# Appendix A. Metal diffusion in a crystal with dense internal sinks: limits and scaling

## A.1 Model and conventions

A metal occupies interstitial sites, where it has diffusivity $D_i$, and substitutional sites, where it is immobile. It changes site by the kick-out reaction $M_i\rightleftharpoons M_s+I$, which creates a self-interstitial, and by the dissociative reaction $M_i+V\rightleftharpoons M_s$, which consumes a vacancy. The crystal is isothermal, all species are dilute and neutral, and direct recombination of $I$ with $V$ is left out. Dislocations are fixed, uniformly distributed sources and sinks of $I$ and $V$. They neither bind nor transport metal.

Concentrations are numbers per volume, and "eq" marks equilibrium with the crystal surface and a metal source on it. We define

$$u=\frac{C_i}{C_i^{\rm eq}},\qquad s=\frac{C_s}{C_s^{\rm eq}},\qquad w=\frac{C_I}{C_I^{\rm eq}},\qquad v=\frac{C_V}{C_V^{\rm eq}},$$

and the transport capacities $P_M=D_iC_i^{\rm eq}$, $P_I=D_IC_I^{\rm eq}$, $P_V=D_VC_V^{\rm eq}$ and $P=P_I+P_V$. A surface holds $u=v=w=1$. Mass action and detailed balance give the net kick-out and dissociative rates of formation of $M_s$,

$$R_K=a_K(u-sw),\qquad R_F=a_F(uv-s),\tag{A1}$$

where $a_K$ and $a_F$ are the one-way rates per volume at equilibrium, and $a=a_K+a_F$. In one dimension,

$$C_i^{\rm eq}\partial_tu=P_M\partial_x^2u-R_K-R_F,\qquad C_s^{\rm eq}\partial_ts=R_K+R_F,\tag{A2}$$

$$\begin{aligned}C_I^{\rm eq}\partial_tw&=P_I\left[\partial_x^2w-k^2(w-1)\right]+R_K,\\ C_V^{\rm eq}\partial_tv&=P_V\left[\partial_x^2v-k^2(v-1)\right]-R_F.\end{aligned}\tag{A3}$$

The sink strength $k^2$ is taken from a cell model. At dislocation density $\rho$, each line drains a cylinder of radius $r_1=(\pi\rho)^{-1/2}$ with no flux through its wall, and maintains equilibrium at a capture radius $r_0\ll r_1$ common to both defects. A defect of diffusivity $D$, produced uniformly at rate $g$, has the steady excess concentration

$$\frac{g}{2D}\left[r_1^2\ln\frac{r}{r_0}-\frac{r^2-r_0^2}{2}\right].$$

For $r_0\ll r_1$ its mean is $(gr_1^2/2D)[\ln(r_1/r_0)-3/4]$. Equating $g$ to $Dk^2$ times this mean gives

$$k^2=\frac{2\pi\rho}{\ln(r_1/r_0)-3/4}.\tag{A4}$$

## A.2 The limit of dense sinks and fast exchange

Let $\beta=C_s^{\rm eq}/C_i^{\rm eq}$ and $f=\beta/(1+\beta)$. The total metal concentration divided by its equilibrium value is $m=(1-f)u+fs$. Adding the two equations (A2) eliminates the reaction rates:

$$\partial_tm=D_{\rm eff}\,\partial_x^2u,\qquad D_{\rm eff}=\frac{D_iC_i^{\rm eq}}{C_i^{\rm eq}+C_s^{\rm eq}}=\frac{D_i}{1+\beta}.\tag{A5}$$

Since $u-m=f(u-s)$, this closes into a diffusion equation when the lag $u-s$ vanishes.

For $k\to\infty$, (A3) gives $v=w=1$. Both reactions then have the same driving force, and $u-s=\tau_r\partial_ts$ with the exchange time $\tau_r=C_s^{\rm eq}/a$. If $\tau_r$ is also short compared with the time over which the profile changes, then $u=s=m$ and

$$\frac{C_s}{C_i}=\beta,\qquad \partial_t(C_i+C_s)=D_{\rm eff}\,\partial_x^2(C_i+C_s).\tag{A6}$$

Neither $a_K$ nor $a_F$ appears, so (A6) holds for either mechanism or any mixture of them. Its two premises are dense sinks and fast exchange.

## A.3 Dimensionless groups and the lag time

From here on the defects are taken as quasi-stationary: the storage terms on the left of (A3) are dropped. For a profile of wavenumber $q$, nine quantities remain: $C_i^{\rm eq}$, $C_s^{\rm eq}$, $P_M$, $P_I$, $P_V$, $a_K$, $a_F$, $k$ and $q$. They involve three dimensions (amount, length and time) and therefore form six groups,

$$\beta,\qquad \frac{a_K}{P_Mq^2},\qquad \frac{a_F}{P_Mq^2},\qquad \frac{P_I}{P_M},\qquad \frac{P_V}{P_M},\qquad \frac kq.$$

Perturb the uniform state $u=s=c$, $v=w=1$ by small amounts proportional to $e^{-\lambda t}\sin qx$, and write $\Lambda=k^2+q^2$. Equation (A3) gives $\delta w=R_K/(P_I\Lambda)$ and $\delta v=-R_F/(P_V\Lambda)$. Substitution in the linearised (A1) yields $R_K+R_F=C_s^{\rm eq}(\delta u-\delta s)/\tau$, where

$$\frac{C_s^{\rm eq}}{\tau}=\left(\frac1{a_K}+\frac{c}{P_I\Lambda}\right)^{-1}+\left(\frac1{a_F}+\frac{c}{P_V\Lambda}\right)^{-1}.\tag{A7}$$

Within each mechanism the times for reaction and for defect transport add. The rates of the two mechanisms then add to give $1/\tau$.

The second of (A2) becomes $\delta u=(1-\lambda\tau)\delta s$. With $y=\lambda\tau$, (A5) then requires

$$(1-f)y^2-(1+\varepsilon)y+\varepsilon=0,\qquad \varepsilon=D_{\rm eff}q^2\tau.\tag{A8}$$

The smaller root gives the slow decay rate,

$$\frac{\lambda}{D_{\rm eff}q^2}=\frac{2}{1+\varepsilon+\sqrt{(1+\varepsilon)^2-4(1-f)\varepsilon}}.\tag{A9}$$

The six groups thus act through two numbers, $f$ and the lag parameter $\varepsilon$.

The left side of (A8) is positive at $y=0$ and negative at both $y=1$ and $y=\varepsilon$. Hence $\lambda$ is smaller than both $1/\tau$ and $D_{\rm eff}q^2$. Equation (A7) also gives $1/\tau<P\Lambda/(cC_s^{\rm eq})$. For defect $X=I,V$, the ratio of the dropped storage term to the retained transport term is therefore bounded:

$$\frac{\lambda}{D_X\Lambda}<\frac{P}{cC_s^{\rm eq}D_X}.\tag{A10}$$

## A.4 Small and large regimes

### Partition ratio

Expanding (A5) gives

$$D_{\rm eff}\simeq D_i(1-\beta)\quad(\beta\ll1),\qquad D_{\rm eff}\simeq\frac{P_M}{C_s^{\rm eq}}\left(1-\frac1\beta\right)\quad(\beta\gg1).$$

The leading terms cross at $\beta=1$, where $D_{\rm eff}=D_i/2$. At large $\beta$ the leading term contains $D_i$ and $C_i^{\rm eq}$ through their product $P_M$.

If $D_i$, $C_i^{\rm eq}$ and $C_s^{\rm eq}$ obey Arrhenius laws with energies $E_m$, $H_i$ and $H_s$, then

$$-\frac{d\ln D_{\rm eff}}{d(1/k_BT)}=E_m+f(H_i-H_s).$$

The apparent activation energy passes from $E_m$ to $E_m+H_i-H_s$ across the same crossover.

### Lag parameter

Expanding (A9) gives

$$\lambda\simeq D_{\rm eff}q^2(1-f\varepsilon)\quad(\varepsilon\ll1),\qquad \lambda\simeq\frac1\tau\left(1-\frac f\varepsilon\right)\quad(\varepsilon\gg1).\tag{A11}$$

The first limit is (A6), and the mechanism enters its leading correction through $\tau$. In the second, conversion between the two sites sets the rate. The leading terms cross at $\varepsilon=1$, where $\lambda$ is the fraction $1/(1+\sqrt f)$ of either.

### Sink strength against exchange rate

Equation (A7) has the limits

$$\tau\simeq\frac{cC_s^{\rm eq}}{P\Lambda}\left[1+\frac{\Lambda}{cP}\left(\frac{P_I^2}{a_K}+\frac{P_V^2}{a_F}\right)\right]\quad(\text{small }\Lambda),$$

$$\tau\simeq\tau_r\left[1+\frac{c}{a\Lambda}\left(\frac{a_K^2}{P_I}+\frac{a_F^2}{P_V}\right)\right]\quad(\text{large }\Lambda).$$

Here small and large are measured against both $ca_K/P_I$ and $ca_F/P_V$. The leading terms cross at $\Lambda=ca/P$. At small $\Lambda$, defect transport limits the conversion. At large $\Lambda$ the reactions limit it, and no increase of $\rho$ brings $\tau$ below $\tau_r$.

### Sink strength against profile width

When both reactions are fast, the leading small-$\Lambda$ form of $\tau$ gives

$$\varepsilon=\frac{\Gamma}{1+k^2/q^2},\qquad \Gamma=\frac{fcP_M}{P}.$$

If $\Gamma\ll1$, then $\varepsilon\ll1$ at every dislocation density, including zero. If $\Gamma\gg1$, the crossover $\varepsilon=1$ lies at $k^2=(\Gamma-1)q^2$, and (A11) yields three regimes.

| Range | Limiting step | Decay rate $\lambda$ |
|---|---|---|
| $k\ll q$ | defect diffusion across the profile | $\dfrac{Pq^2}{cC_s^{\rm eq}}\left(1+\dfrac{k^2}{q^2}-\dfrac f\Gamma\right)$ |
| $q\ll k\ll q\sqrt\Gamma$ | defect diffusion to or from dislocations | $\dfrac{Pk^2}{cC_s^{\rm eq}}\left(1+\dfrac{q^2}{k^2}-\dfrac{fk^2}{\Gamma q^2}\right)$ |
| $k\gg q\sqrt\Gamma$ | interstitial metal diffusion | $D_{\rm eff}q^2\left(1-\dfrac{f\Gamma q^2}{k^2}\right)$ |

In the middle regime the leading rate is independent of the profile width. For $\Gamma\gg1$, the sink density required by (A6) is set by $k\gg q\sqrt\Gamma$, which is a stronger condition than $k\gg q$.

## A.5 In-diffusion at long and short times

Consider a half-space $x>0$ that is free of metal at $t=0$. Multiplying (A5) by $x$ and integrating by parts, with $u(0,t)=1$, gives

$$\int_0^\infty x\,m\,dx=D_{\rm eff}t.\tag{A12}$$

This first moment is independent of the exchange rates and the sink strength. The uptake $Q=\int_0^\infty m\,dx$ depends on them, as derived next. The number of metal atoms per area is $(C_i^{\rm eq}+C_s^{\rm eq})Q$.

### Long times

Equation (A6) has the solution $u_0=\operatorname{erfc}\eta$, with $\eta=x/(2\sqrt{D_{\rm eff}t})$. For $k^2D_{\rm eff}t\gg1$ we drop the second derivatives in (A3) against the sink terms. Equation (A1) then becomes

$$R_K=\frac{u-s}{1/a_K+s/(k^2P_I)},\qquad R_F=\frac{u-s}{1/a_F+u/(k^2P_V)}.$$

To first order in the lag, $u-s=\tau(u_0)\,\partial_tu_0$, where $\tau(c)$ is given by (A7) at $q=0$. For $t\gg\tau(1)$, expand at fixed $\eta$:

$$u=u_0+\frac ft\,\eta\chi(\eta),\qquad m=u_0-\frac{f}{2t}\chi'(\eta).$$

This pair satisfies (A5) for any smooth $\chi$. The relation $u-m=f(u-s)$ gives $\chi'+2\eta\chi=(2/\sqrt\pi)\,\tau(u_0)\,\eta e^{-\eta^2}$, so

$$\chi=e^{-\eta^2}\left[\chi(0)+\frac2{\sqrt\pi}\int_0^\eta z\,\tau(\operatorname{erfc}z)\,dz\right].$$

The term $u_0$ supplies the whole moment (A12), which forces $\int_0^\infty\chi\,d\eta=0$. Exchanging the order of integration gives $\chi(0)=-\bar\tau/(2\sqrt\pi)$, with $\bar\tau$ defined below. Integrating $m$ then gives

$$Q\simeq2\sqrt{\frac{D_{\rm eff}t}{\pi}}\left(1-\frac{f\bar\tau}{4t}\right),\qquad \bar\tau=4\int_0^\infty\eta\operatorname{erfc}\eta\;\tau(\operatorname{erfc}\eta)\,d\eta.\tag{A13}$$

For a single mechanism, $\tau(c)=\tau_r+c\tau_s$, where $\tau_s=C_s^{\rm eq}/(k^2P_X)$ and $X$ is the defect involved. In that case $\bar\tau=\tau_r+(1-2/\pi)\tau_s$.

### Short and intermediate times

For $k\to\infty$ the problem is linear at all times. Denote Laplace transforms by a hat and the transform variable by $p$. Then $\hat s=\hat u/(1+p\tau_r)$, and (A5) gives $\hat u=e^{-\kappa x}/p$ with

$$\kappa^2=\frac{p}{D_{\rm eff}}\,\frac{1+(1-f)p\tau_r}{1+p\tau_r},\qquad \hat Q=\frac{D_{\rm eff}\kappa}{p^2}.$$

Expansion at small $p$ reproduces (A13) with $\bar\tau=\tau_r$. Expansion at large $p$ gives

$$Q\simeq2(1-f)\sqrt{\frac{D_it}{\pi}}\left(1+\frac{\beta t}{3\tau_r}\right),\qquad t\ll(1-f)\tau_r.$$

The leading term is free diffusion of interstitial metal. For $\beta\gg1$ there is also a window $1\ll p\tau_r\ll1+\beta$, in which the leading uptake is linear in time:

$$Q\simeq t\sqrt{\frac{D_{\rm eff}}{\tau_r}}\left[1+\frac{(1-f)\tau_r}{2t}-\frac{t}{4\tau_r}\right].$$

The linear law meets the short-time law at $t=4(1-f)\tau_r/\pi$ and the long-time law at $t=4\tau_r/\pi$.

## A.6 A model of platinum in dislocated silicon at 900 °C

All parameters in the following table are assumed round values. The results that follow belong to this model and are not measured properties of platinum in silicon.

| Parameter | Assumed value |
|---|---|
| $D_i$ | 2 × 10⁻⁶ cm²/s |
| $C_i^{\rm eq}$ | 5 × 10¹² cm⁻³ |
| $C_s^{\rm eq}$ | 5 × 10¹⁴ cm⁻³ |
| $D_I$ | 1 × 10⁻⁶ cm²/s |
| $C_I^{\rm eq}$ | 1 × 10¹¹ cm⁻³ |
| $D_V$ | 1 × 10⁻⁷ cm²/s |
| $C_V^{\rm eq}$ | 5 × 10¹¹ cm⁻³ |
| $a_K$ | 1 × 10¹³ cm⁻³ s⁻¹ |
| $a_F$ | 1 × 10¹² cm⁻³ s⁻¹ |
| $r_0$ | 1 nm |

These values give $\beta$ = 100, $D_{\rm eff}$ = 1.98 × 10⁻⁸ cm²/s and $\tau_r$ = 45.5 s. Near saturation ($c=1$), $\Gamma$ = 66.0, and the bound (A10) is 3.0 × 10⁻⁴ for self-interstitials and 0.0030 for vacancies.

Take a wafer of thickness $d$ = 0.5 mm with metal on both faces. Its fundamental mode has $q=\pi/d$, and (A6) predicts a time constant $1/(D_{\rm eff}q^2)$ = 1.28 × 10⁴ s for the approach to saturation. Equations (A4), (A7) and (A9) give the values below. The last three columns list $\lambda/(D_{\rm eff}q^2)$.

| $\rho$ (cm⁻²) | $k/q$ | $\varepsilon$, both mechanisms | Both mechanisms | Kick-out alone | Dissociative alone |
|---|---|---|---|---|---|
| 0 | 0 | 66.0 | 0.0149 | 0.0100 | 0.00502 |
| 1 × 10⁵ | 4.20 | 3.55 | 0.220 | 0.158 | 0.0857 |
| 1 × 10⁶ | 14.2 | 0.332 | 0.752 | 0.672 | 0.497 |
| 1 × 10⁷ | 48.6 | 0.0334 | 0.968 | 0.957 | 0.891 |
| 1 × 10⁸ | 169 | 0.00636 | 0.994 | 0.993 | 0.956 |
| 1 × 10⁹ | 599 | 0.00379 | 0.996 | 0.996 | 0.962 |

Without dislocations, kick-out alone gives 1.99 times the rate of the dissociative mechanism alone. At the highest density this ratio has fallen to 1.03.

Inserting the sink strength (A4) and the lag time (A7) into (A9) gives the decay rate as a function of $\rho$, plotted here for the fundamental mode of the 0.5 mm wafer at $c=1$. With both mechanisms active, the rate passes through the three regimes of Section A.4: a plateau set by defect diffusion across the wafer for $k\ll q$, a rise with the sink strength between $k=q$ and $\varepsilon=1$, and a second plateau just below the limit (A6). The curves for the single mechanisms stay apart while defect transport limits the rate, and nearly merge once metal diffusion does.

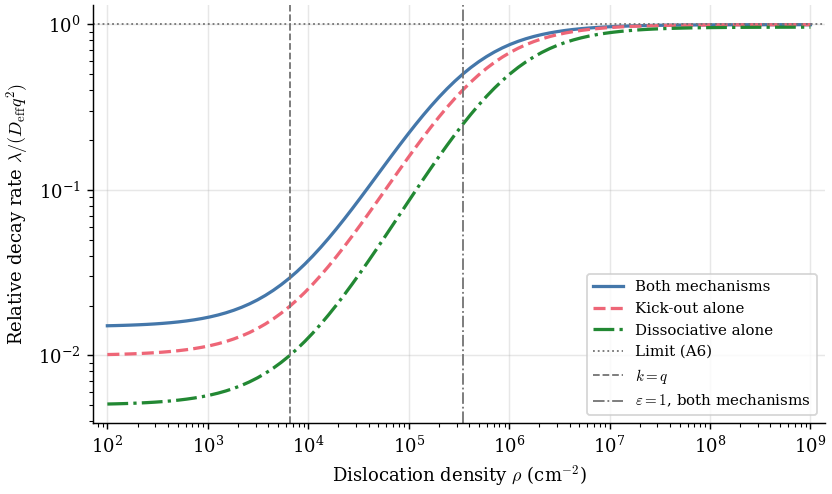

With both mechanisms active, the crossover $\varepsilon=1$ lies at $\rho$ = 3.5 × 10⁵ cm⁻². The crossover $\Lambda=a/P$ lies at $\rho$ = 6.7 × 10⁷ cm⁻². A density of 1 × 10⁷ cm⁻² is between the two, so metal diffusion sets the rate and defect transport sets most of the correction. At this density $\tau(1)$ = 427 s. With $\Lambda\simeq k^2$, the wafer thickness at which $\varepsilon=1$ is $\pi\sqrt{D_{\rm eff}\tau(1)}$ = 0.091 mm.

For in-diffusion into a half-space of the same dislocation density, an anneal of 1 × 10⁴ s gives $\sqrt{D_{\rm eff}t}$ = 0.141 mm. The expansion parameters are $1/(k^2D_{\rm eff}t)$ = 5.4 × 10⁻⁴ and $\tau(1)/t$ = 0.043. Equation (A6) predicts an uptake of 8.02 × 10¹² atoms per cm². The weighted lag time is $\bar\tau$ = 190 s, and by (A13) it lowers this uptake by 0.47 %.